# Nickel thickness before proton depletion in a galvanostatic pulse

## The model on the board

**Lecturer:** A nickel pulse runs on a flat Pt surface in a still, unbuffered bath. Two reactions share the current:

$$\mathrm{Ni^{2+}+2e^-\to Ni},\qquad \mathrm{2H^++2e^-\to H_2}.$$

I count cathodic current densities as positive and write $j=j_{\rm Ni}+j_{\rm H}$ for the total. Both partial current densities are taken as constant during the pulse.

**Student:** What do you assume about the protons?

**Lecturer:** They start at the uniform concentration $c_{\rm H}$ and move by diffusion with coefficient $D_{\rm H}$. An excess of inert salt carries the ionic current, so the model drops proton migration. No buffer and no water dissociation resupplies protons, and the bath is deep enough to count as semi-infinite. Proton reduction is fast enough to carry $j_{\rm H}$ until the surface concentration reaches zero.

**Student:** And after that?

**Lecturer:** Then water reduction takes over the missing current and releases hydroxide. The model ends nickel growth at the start of this alkaline stage. We want the thickness $h$ reached by then, for a dense deposit of molar volume $V_m$.

For numbers, the pulse has $j_{\rm Ni}$ = 15 mA/cm² and $j_{\rm H}$ = 5 mA/cm², with $c_{\rm H}$ = 5 mol/m³. Two parameters are assumed: $D_{\rm H}$ = 9 × 10⁻⁵ cm²/s and $V_m$ = 7 cm³/mol. The thicknesses below therefore belong to this model deposit.

## Wrong attempt: the total current in the Sand equation

**Lecturer:** Put your attempt here, under a heading that marks it as wrong. I give its results the subscript w.

**Student:** Under protest. The galvanostat fixes $j$, so I put $j$ into the Sand equation:

$$t_{\rm w}=\frac{\pi D_{\rm H}F^2c_{\rm H}^2}{4j^2}\qquad\text{(wrong)}.$$

Faraday's law with two electrons per nickel atom then gives

$$h_{\rm w}=\frac{V_m j_{\rm Ni}t_{\rm w}}{2F}=\frac{\pi V_mFD_{\rm H}c_{\rm H}^2j_{\rm Ni}}{8(j_{\rm Ni}+j_{\rm H})^2}\qquad\text{(wrong)}.$$

With our numbers, $t_{\rm w}$ = 0.0411 s and $h_{\rm w}$ = 0.224 nm. The units work out, and I used the nickel current for the nickel. What is there to object to?

## The symptom

**Lecturer:** Hold $j_{\rm H}$ fixed and raise $j_{\rm Ni}$. What does your formula do?

**Student:** Its derivative is

$$\frac{\partial h_{\rm w}}{\partial j_{\rm Ni}}=\frac{\pi V_mFD_{\rm H}c_{\rm H}^2}{8}\,\frac{j_{\rm H}-j_{\rm Ni}}{(j_{\rm Ni}+j_{\rm H})^3}.$$

The thickness rises up to $j_{\rm Ni}=j_{\rm H}$ and falls beyond. So there is a best nickel current. Why is that a symptom and not a discovery?

**Lecturer:** Because the nickel reaction on the board contains no proton. With $j_{\rm H}$ fixed, a larger nickel current leaves the proton consumption as it was. Your formula nevertheless makes the protons run out sooner.

**Student:** Perhaps the coupling is hidden somewhere in the diffusion.

**Lecturer:** Then switch the proton reaction off. Let $j_{\rm H}\to0$ in your time:

$$t_{\rm w}\to\frac{\pi D_{\rm H}F^2c_{\rm H}^2}{4j_{\rm Ni}^2}.$$

**Student:** That is finite. My protons run out although nothing consumes them.

**Lecturer:** That contradicts conservation of protons, so a line in the attempt must be faulty.

## The faulty line

**Student:** I suspect Faraday's law. Perhaps the nickel share has to enter a second time.

**Lecturer:** Faraday's law is sound. The charge per area spent on nickel in a time $t$ is $j_{\rm Ni}t$, each mole of nickel takes $2F$, and each mole fills $V_m$. The faulty line is the first one, where $j$ stands in the Sand equation.

**Student:** But $j$ is the current that crosses the surface. Why may I not use it?

**Lecturer:** The Sand equation follows from a boundary condition on the flux of one species. For protons, with $x$ measured from the surface into the bath, it reads

$$D_{\rm H}\left.\frac{\partial c}{\partial x}\right|_{x=0}=\frac{j_{\rm H}}{F}.$$

Your line replaces the right-hand side by $j/F$. That charges the proton supply for the electrons that went to nickel.

**Student:** Hydrogen takes two electrons per molecule. Should it not be $j_{\rm H}/(2F)$?

**Lecturer:** One molecule takes two electrons and also two protons. That is one electron per proton, so the proton flux is $j_{\rm H}/F$. The factor 2 belongs to nickel, where one ion takes two electrons.

**Student:** The total current also passes through the solution. Its electric field pulls on the protons.

**Lecturer:** The premise of excess inert salt removes that term from the proton flux. If you kept it, you would have to add a migration term to the transport equation. Replacing $j_{\rm H}$ by $j$ in the boundary condition does not do that.

## The mended derivation

**Student:** Then derive the time without quoting Sand.

**Lecturer:** The proton concentration obeys

$$\frac{\partial c}{\partial t}=D_{\rm H}\frac{\partial^2c}{\partial x^2},\qquad c(x,0)=c_{\rm H},\qquad c(\infty,t)=c_{\rm H},$$

together with the flux condition above. The bounded solution is

$$c(x,t)=c_{\rm H}-\frac{j_{\rm H}}{FD_{\rm H}}\left[2\sqrt{\frac{D_{\rm H}t}{\pi}}\,e^{-x^2/(4D_{\rm H}t)}-x\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\rm H}t}}\right)\right].$$

**Student:** That fell from the sky. How do I know that it solves the problem?

**Lecturer:** Differentiate it. In the first derivative the two Gaussian terms cancel, and

$$\frac{\partial c}{\partial x}=\frac{j_{\rm H}}{FD_{\rm H}}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{D_{\rm H}t}}\right).$$

Since $\mathrm{erfc}(0)=1$, the flux condition holds at $x=0$. A second derivative gives

$$D_{\rm H}\frac{\partial^2c}{\partial x^2}=-\frac{j_{\rm H}}{F\sqrt{\pi D_{\rm H}t}}\,e^{-x^2/(4D_{\rm H}t)}.$$

The time derivative of $c$ gives the same expression, because its two terms in $x^2$ cancel. For $t\to0$ at fixed $x>0$, and for $x\to\infty$ at fixed $t$, the bracket vanishes, which leaves $c_{\rm H}$.

**Student:** Could the protons run out somewhere away from the surface first?

**Lecturer:** No. The complementary error function is positive, so $c$ increases with $x$ and is lowest at the surface. There

$$c(0,t)=c_{\rm H}-\frac{2j_{\rm H}}{F}\sqrt{\frac{t}{\pi D_{\rm H}}}.$$

Setting this to zero gives

$$\sqrt{\tau}=\frac{Fc_{\rm H}\sqrt{\pi D_{\rm H}}}{2j_{\rm H}},\qquad \tau=\frac{\pi D_{\rm H}F^2c_{\rm H}^2}{4j_{\rm H}^2}.$$

This is the Sand time of the protons, and it contains the proton current density. For a later time the same expression would be negative, so protons from the bath cannot carry $j_{\rm H}$ any longer.

**Student:** And the nickel?

**Lecturer:** Its growth rate is constant until $\tau$:

$$h=\int_0^\tau\frac{V_mj_{\rm Ni}}{2F}\,dt=\frac{V_mj_{\rm Ni}\tau}{2F}.$$

Inserting $\tau$ gives

$$\boxed{h=\frac{\pi V_mFD_{\rm H}c_{\rm H}^2\,j_{\rm Ni}}{8j_{\rm H}^2}}$$

For our pulse, $\tau$ = 0.658 s and $h$ = 3.58 nm.

**Student:** Check the proton bookkeeping too. You used it against me.

**Lecturer:** Integrate the missing protons over the depth. With $y=x/\sqrt{D_{\rm H}t}$,

$$\int_0^\infty(c_{\rm H}-c)\,dx=\frac{j_{\rm H}t}{F}\int_0^\infty\left[\frac{2}{\sqrt\pi}e^{-y^2/4}-y\,\mathrm{erfc}\!\left(\frac y2\right)\right]dy=\frac{j_{\rm H}t}{F}.$$

The first term in the integral contributes 2 and the second subtracts 1. The bath has lost as many protons as the hydrogen reaction has used. At $t=\tau$ this loss equals the proton content of a fresh bath layer of thickness

$$\frac{j_{\rm H}\tau}{Fc_{\rm H}}=\frac{\pi D_{\rm H}Fc_{\rm H}}{4j_{\rm H}},$$

which is 0.0682 mm here.

## The size of the error

**Student:** How far off was I?

**Lecturer:** Divide the two thicknesses. Everything cancels except the currents in the Sand equation:

$$\frac{h_{\rm w}}{h}=\left(\frac{j_{\rm H}}{j_{\rm Ni}+j_{\rm H}}\right)^2.$$

Your thickness is too small by a factor of 16. You reported 0.224 nm where the model deposits 3.58 nm, a shortfall of 93.8 %.

**Student:** What does the surface look like at the moment I declared it empty?

**Lecturer:** Put $t_{\rm w}$ into the surface concentration:

$$c(0,t_{\rm w})=c_{\rm H}\left(1-\frac{j_{\rm H}}{j}\right)=c_{\rm H}\frac{j_{\rm Ni}}{j}.$$

That is 3.75 mol/m³, or 75 % of the starting value. You stopped the count while protons were still there.

**Student:** Show me the false optimum in numbers as well.

**Lecturer:** Keep $j_{\rm H}$ at 5 mA/cm² and change the nickel current density:

| $j_{\rm Ni}$ (mA/cm²) | $h_{\rm w}$, wrong (nm) | $h$, mended (nm) |
|---:|---:|---:|
| 5 | 0.298 | 1.19 |
| 15 | 0.224 | 3.58 |
| 45 | 0.107 | 10.7 |

The wrong column falls as the nickel current grows. The mended column rises in proportion to it, because $\tau$ stays the same in all three rows.

The mended thickness keeps climbing along a straight line, while the wrong one peaks at $j_{\rm Ni}=j_{\rm H}$ and then falls. Both are plotted against the nickel current density on logarithmic axes, with $j_{\rm H}$ = 5 mA/cm², $c_{\rm H}$ = 5 mol/m³, $D_{\rm H}$ = 9 × 10⁻⁵ cm²/s and $V_m$ = 7 cm³/mol held fixed.

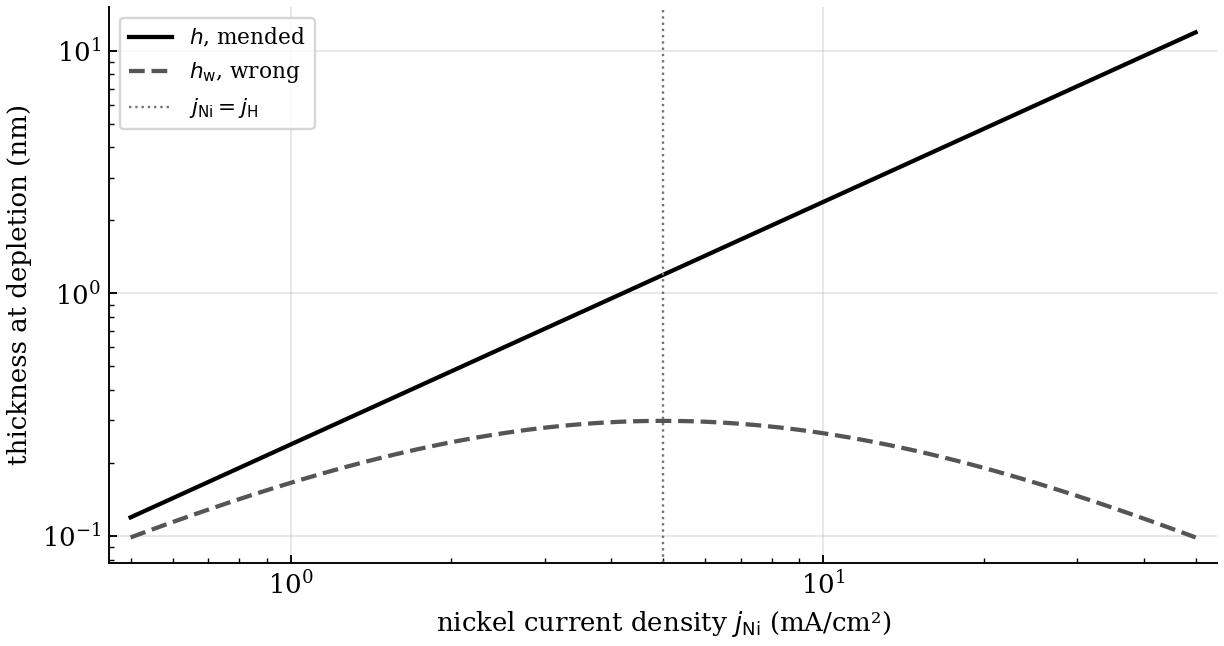

## Two more objections

**Student:** I still have a case. Turn up the whole pulse at a fixed nickel share, and your formula also gives less nickel. So a larger total current does shorten the useful stage.

**Lecturer:** At a fixed share, yes. Write $\eta=j_{\rm Ni}/j$, so that $j_{\rm H}=(1-\eta)j$. Then

$$h=\frac{\pi V_mFD_{\rm H}c_{\rm H}^2}{8j}\,\frac{\eta}{(1-\eta)^2}.$$

At fixed $\eta$ the thickness falls as $1/j$. The reason is that $j_{\rm H}$ grows along with $j$, so $\tau$ falls as $1/j^2$ while the nickel rate grows as $j$. In the table $j_{\rm H}$ was fixed, and there the extra current went to nickel alone.

**Student:** Then my line has the right scaling with $j$ at a fixed share. Is there a share at which it is good enough?

**Lecturer:** In terms of $\eta$ the relative shortfall is

$$1-\frac{h_{\rm w}}{h}=1-(1-\eta)^2=\eta(2-\eta).$$

It increases with $\eta$ between 0 and 1. If you tolerate a shortfall $\delta$, you need

$$\eta\le1-\sqrt{1-\delta}.$$

For $\delta$ = 10 %, the nickel share may be at most 5.13 %. Our pulse has a share of 75 %, which is above that bound.

## When the instrument shows the total current

**Student:** My last objection is practical. The instrument displays $j$ and not $j_{\rm H}$. How do I use your formula at all?

**Lecturer:** Use the depletion time as the second reading. Suppose a step in the electrode potential marks the instant when the surface protons run out. Solve the Sand equation for the proton current density:

$$j_{\rm H}=\frac{Fc_{\rm H}}{2}\sqrt{\frac{\pi D_{\rm H}}{\tau}}.$$

The rest of the current is nickel, $j_{\rm Ni}=j-j_{\rm H}$, and therefore

$$h=\frac{V_m\tau}{2F}\left(j-\frac{Fc_{\rm H}}{2}\sqrt{\frac{\pi D_{\rm H}}{\tau}}\right).$$

Try it on a second pulse in the same model bath. The total current density is again 20 mA/cm², and the made-up reading of the depletion time is 0.5 s.

**Student:** The proton current density comes out as 5.74 mA/cm². That leaves 14.3 mA/cm² for nickel and a thickness of 2.59 nm.

**Lecturer:** Compare the first pulse. Its depletion time was longer, so its proton current density was smaller.

**Student:** And if I had put $j$ into the Sand equation here?

**Lecturer:** You would have predicted depletion at 0.0411 s, in conflict with the reading of 0.5 s. The equation accepts the total current as the proton current when $j_{\rm Ni}=0$, and then there is no nickel to measure.

**Student:** So each current has its own job. The proton current sets how long the stage lasts, and the nickel current sets how fast the film grows during it.

**Lecturer:** Yes, and the powers in the result record this: $j_{\rm H}^{-2}$ comes from the duration, and $j_{\rm Ni}^{1}$ from the growth rate.